\section*{Does symmetry make the hardness of CO$_2$ a maximum along its antisymmetric stretch?}

I have met the maximum hardness principle in this form: at constant chemical potential and constant external potential, the equilibrium arrangement has the greatest hardness. Now I take linear CO$_2$ with equal bonds and move the nuclei along the antisymmetric stretch, so that one bond lengthens while the other shortens. Displacements $+Q$ and $-Q$ look equivalent, so the hardness $\eta$ should have zero slope at $Q=0$. Does the same symmetry make $Q=0$ a maximum of $\eta$? If not, what decides, and are the two conditions of the principle met along this path?

\subsection*{Answer}

Symmetry gives the zero slope, but not the sign of the curvature. That sign follows from three force constants: those of the molecule, its cation and its anion, all taken at the same symmetric geometry. The hardness has a strict local maximum if the two ion force constants average below the neutral one, and a strict local minimum if they average above it.

\subsubsection*{Conventions and premises}

Let $E_M(Q)$ be the lowest energy of $M$ electrons in the field of clamped nuclei, including the nuclear repulsion. The neutral molecule has $M=N$. Ionization energy and electron affinity are vertical, meaning that all energies belong to the same $Q$:
\begin{equation}
I=E_{N-1}-E_N,\qquad A=E_N-E_{N+1}.
\end{equation}
The finite-difference chemical potential and hardness are
\begin{equation}
\mu=-\frac{I+A}{2}=\frac{E_{N+1}-E_{N-1}}{2},\qquad
\eta=I-A=E_{N+1}+E_{N-1}-2E_N .
\label{eq:def}
\end{equation}
The other convention, $\eta=(I-A)/2$, halves every value of $\eta$ below and changes no sign.

The premises are these.
\begin{enumerate}
\item The Hamiltonian is spin-free and there is no external field besides that of the nuclei.
\item $Q$ is the amplitude of a non-degenerate, non-totally-symmetric mode of the geometry $Q=0$.
\item Each of the three energies is an eigenvalue and is twice continuously differentiable at $Q=0$. In a finite basis, the basis set at $-Q$ is the symmetry image of the set at $Q$.
\end{enumerate}

\subsubsection*{Step 1: the energies are even}

A non-degenerate mode spans a real one-dimensional representation, so each symmetry operation multiplies $Q$ by $+1$ or $-1$. The mode is not totally symmetric, so at least one operation $g$ gives $-1$. For the antisymmetric stretch of CO$_2$, inversion through the carbon position at $Q=0$ is such an operation: it exchanges the long and the short bond.

Thus $g$ carries the set of nuclear charges and positions at $Q$ into the set at $-Q$. Let $U$ be the unitary operator that applies $g$ to all electron coordinates. Since $g$ preserves distances, the kinetic energy and the electron repulsion are unchanged, the electron--nucleus attraction at $Q$ becomes the one at $-Q$, and the nuclear repulsion is the same at both. Therefore
\begin{equation}
H_M(-Q)=U\,H_M(Q)\,U^{-1}.
\end{equation}
Unitarily related operators have the same eigenvalues, hence
\begin{equation}
E_M(-Q)=E_M(Q)\qquad\text{for } M=N-1,\;N,\;N+1 .
\label{eq:even}
\end{equation}
The argument does not involve the number of electrons, so it covers the ions as well as the molecule.

\subsubsection*{Step 2: the slopes vanish}

Differentiating \eqref{eq:even} gives $-E_M'(-Q)=E_M'(Q)$. At $Q=0$ this reads $-E_M'(0)=E_M'(0)$, so $E_M'(0)=0$. By \eqref{eq:def}, $\mu$ and $\eta$ are linear combinations of the energies with constant coefficients. They are therefore even too, and
\begin{equation}
\mu'(0)=0,\qquad \eta'(0)=0 .
\end{equation}

Differentiability matters here. Suppose that two ion states are degenerate at $Q=0$ and split with energies $\pm gQ$, where $g>0$ is now a coupling constant. The lower energy is $-g|Q|$. It is even, but its slope jumps from $+g$ to $-g$ at $Q=0$, and there is no force constant.

A $\Pi$ state of an ion of CO$_2$ does not split in this way along the antisymmetric stretch. The nuclei stay on a line, so reflection in a fixed plane containing that line remains a symmetry for every $Q$. It separates the two components of $\Pi$, and rotation about the line keeps their energies equal. The derivative $\partial H/\partial Q$ at $Q=0$ is odd under inversion, so its matrix elements between states of equal parity vanish, and neither component has a linear term.

\subsubsection*{Step 3: the curvature}

Define the force constants $k_M=E_M''(0)$. Taylor's theorem with zero slope gives
\begin{equation}
E_M(Q)=E_M(0)+\tfrac12 k_MQ^2+o(Q^2).
\end{equation}
Inserting this for the three electron numbers in \eqref{eq:def} yields
\begin{align}
\eta(Q)&=\eta(0)+\tfrac12\left(k_{N+1}+k_{N-1}-2k_N\right)Q^2+o(Q^2),
\label{eq:eta}\\
\mu(Q)&=\mu(0)+\tfrac14\left(k_{N+1}-k_{N-1}\right)Q^2+o(Q^2).
\label{eq:mu}
\end{align}
For small nonzero $Q$ the quadratic term, if present, fixes the sign of $\eta(Q)-\eta(0)$. Hence
\begin{equation}
\frac{k_{N+1}+k_{N-1}}{2}<k_N\;\Rightarrow\;\text{strict local maximum},\qquad
\frac{k_{N+1}+k_{N-1}}{2}>k_N\;\Rightarrow\;\text{strict local minimum}.
\label{eq:criterion}
\end{equation}
If the two sides are equal, the second order does not decide. A local maximum thus requires that the ion average does not exceed $k_N$, and strict inequality suffices. Rescaling $Q$ multiplies all three force constants by the same positive factor, so the criterion does not depend on the normalization of the mode.

\subsubsection*{What this means for the principle}

\textbf{Stability does not settle the sign.} Take $E_M=\tfrac12k_MQ^2$ plus constants. These functions satisfy every symmetry requirement for any choice of $k_M$. With $(k_{N-1},k_N,k_{N+1})=(2,1,2)$ in arbitrary units, the neutral energy has a minimum and $\eta''(0)=2$, so the hardness has a minimum as well. With $(-2,-1,-2)$ the neutral energy has a maximum and $\eta''(0)=-2$, so the hardness has a maximum. A hardness maximum is therefore neither necessary nor sufficient for stability along $Q$.

\textbf{The conditions of the principle are not both met.} The chemical potential is constant to first order. By \eqref{eq:mu} it is constant to second order if and only if $k_{N+1}=k_{N-1}$. The external potential is that of the nuclei, and it changes as soon as they move along $Q$. A hardness minimum at $Q=0$ therefore does not contradict the principle in the form you quote.

\textbf{Totally symmetric modes are different.} All operations then leave $Q$ unchanged, and Step 1 gives no relation between $Q$ and $-Q$. At the neutral equilibrium $E_N'(0)=0$, so $\eta'(0)=E_{N+1}'(0)+E_{N-1}'(0)$, which symmetry does not set to zero.

\textbf{Degenerate modes keep the zero slope but can lose evenness.} Let the components $Q_a$ span a nontrivial irreducible representation of a finite group $G$ with real orthogonal matrices $D(g)$. If $E_M$ is differentiable, its invariance requires the gradient $\mathbf v$ at the origin to obey $\mathbf v=D(g)\mathbf v$ for every $g$. Averaging over the group gives
\begin{equation}
\mathbf v=\frac1{|G|}\sum_{g\in G}D(g)\,\mathbf v=0,
\end{equation}
because the matrices of a nontrivial irreducible representation sum to zero. Evenness does not follow. For the $E$ representation of $C_{3v}$, the cubic polynomial $Q_x^3-3Q_xQ_y^2$ is invariant under all operations, yet on the line $Q_y=0$ it is odd in $Q_x$.

\subsubsection*{A numerical illustration: a $\pi$-electron model of CO$_2$}

The following H\"uckel model has the symmetry of CO$_2$ and assumed parameters, so its numbers belong to the model and not to the real molecule. Let the bond lengths be $r_0+Q$ and $r_0-Q$. In each of two perpendicular planes through the axis, one p orbital on each atom enters, in the order O, C, O. The orbitals are taken as orthonormal. With one-electron energies counted from the mean of the oxygen and carbon levels, the matrix for one plane is
\begin{equation}
h(Q)=\begin{pmatrix}-\delta&-be^{-\kappa Q}&0\\-be^{-\kappa Q}&\delta&-be^{\kappa Q}\\0&-be^{\kappa Q}&-\delta\end{pmatrix},\qquad \delta,b,\kappa>0 .
\end{equation}
This choice of zero shifts $\mu$ by a constant and leaves $\eta$ unchanged. Expanding the determinant along the first row gives
\begin{equation}
\det(h-\varepsilon)=-(\delta+\varepsilon)\left[\varepsilon^2-\delta^2-b^2\left(e^{-2\kappa Q}+e^{2\kappa Q}\right)\right].
\end{equation}
The levels are therefore $-\mathcal R$, $-\delta$ and $+\mathcal R$, with
\begin{equation}
\mathcal R(Q)=\sqrt{\delta^2+2b^2\cosh(2\kappa Q)}>\delta .
\end{equation}

Eight $\pi$ electrons occupy the two planes: four at $-\mathcal R$ and four at $-\delta$. The cation lacks one electron at $-\delta$, and the anion has one more at $+\mathcal R$. The remaining energy is modelled as $W(Q)=u(r_0+Q)+u(r_0-Q)$, the same for all three charge states. Then
\begin{align}
E_N&=W-4\mathcal R-4\delta,\\
E_{N-1}&=W-4\mathcal R-3\delta,\\
E_{N+1}&=W-3\mathcal R-4\delta .
\end{align}
Equation \eqref{eq:def} gives
\begin{equation}
\eta=\mathcal R+\delta,\qquad \mu=\frac{\mathcal R-\delta}{2}.
\end{equation}

For the force constants, differentiate $\mathcal R^2=\delta^2+2b^2\cosh(2\kappa Q)$ twice and set $Q=0$, where $\mathcal R'=0$. This gives $2\mathcal R\mathcal R''=8\kappa^2b^2$, or
\begin{equation}
\mathcal R''(0)=\frac{4\kappa^2b^2}{\sqrt{\delta^2+2b^2}} .
\end{equation}
With $f=u''(r_0)$, the two bonds contribute $W''(0)=2f$. Hence
\begin{equation}
k_N=k_{N-1}=2f-4\mathcal R''(0),\qquad k_{N+1}=2f-3\mathcal R''(0),
\end{equation}
and the combination in \eqref{eq:eta} is $\eta''(0)=\mathcal R''(0)>0$. In this model the symmetric geometry is a hardness minimum for every positive $\delta$, $b$ and $\kappa$.

Now make the ions softer. Add $-\tfrac12sQ^2$ to the energy of each ion and leave the neutral energy alone. The symmetry is unchanged, while
\begin{equation}
\eta(Q)=\mathcal R(Q)+\delta-sQ^2,\qquad \eta''(0)=\mathcal R''(0)-2s .
\end{equation}
The minimum turns into a maximum once $s>\mathcal R''(0)/2$.

The assumed parameters are $b=$ 3 eV, $\delta=$ 2 eV, $\kappa=$ 1.5 \AA$^{-1}$, $f=$ 100 eV\,\AA$^{-2}$ and, for the softened ions, $s=$ 20 eV\,\AA$^{-2}$. They give the following values, all in eV\,\AA$^{-2}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $s=0$ & softened ions\\
\hline
$k_N$ & 130.9 & 130.9\\
$k_{N-1}$ & 130.9 & 110.9\\
$k_{N+1}$ & 148.2 & 128.2\\
ion average & 139.6 & 119.6\\
$\eta''(0)$ & 17.3 & $-$22.7\\
\hline
\end{tabular}
\end{center}

The neutral force constant is positive and identical in both columns. The threshold for $s$ is 8.63 eV\,\AA$^{-2}$, which the chosen value exceeds.

At $Q=0$ the hardness is 6.69 eV in both cases. At $Q=$ 0.1 \AA{} it has risen by 0.0862 eV for $s=0$, and fallen by 0.114 eV for the softened ions. The chemical potential has risen by 0.0431 eV in both cases, since the added ion terms cancel in $\mu$.

The two hardness curves touch at $Q=0$ with zero slope, then bend apart: upward for $s=0$ and downward for the softened ions. Plotted is $\eta(Q)$ of the model at fixed $b=$ 3 eV, $\delta=$ 2 eV and $\kappa=$ 1.5 \AA$^{-1}$, with $s=$ 20 eV\,\AA$^{-2}$ for the softened ions.

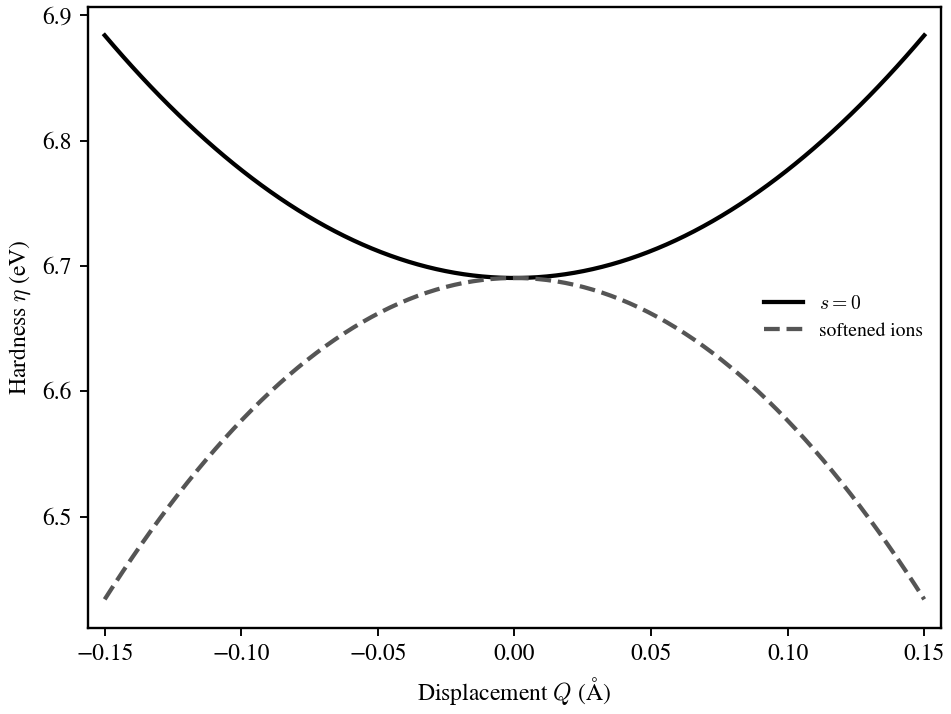

The same neutral energy curve and the same symmetry thus accompany a hardness minimum in one case and a hardness maximum in the other. The ion force constants make the difference, as \eqref{eq:criterion} states.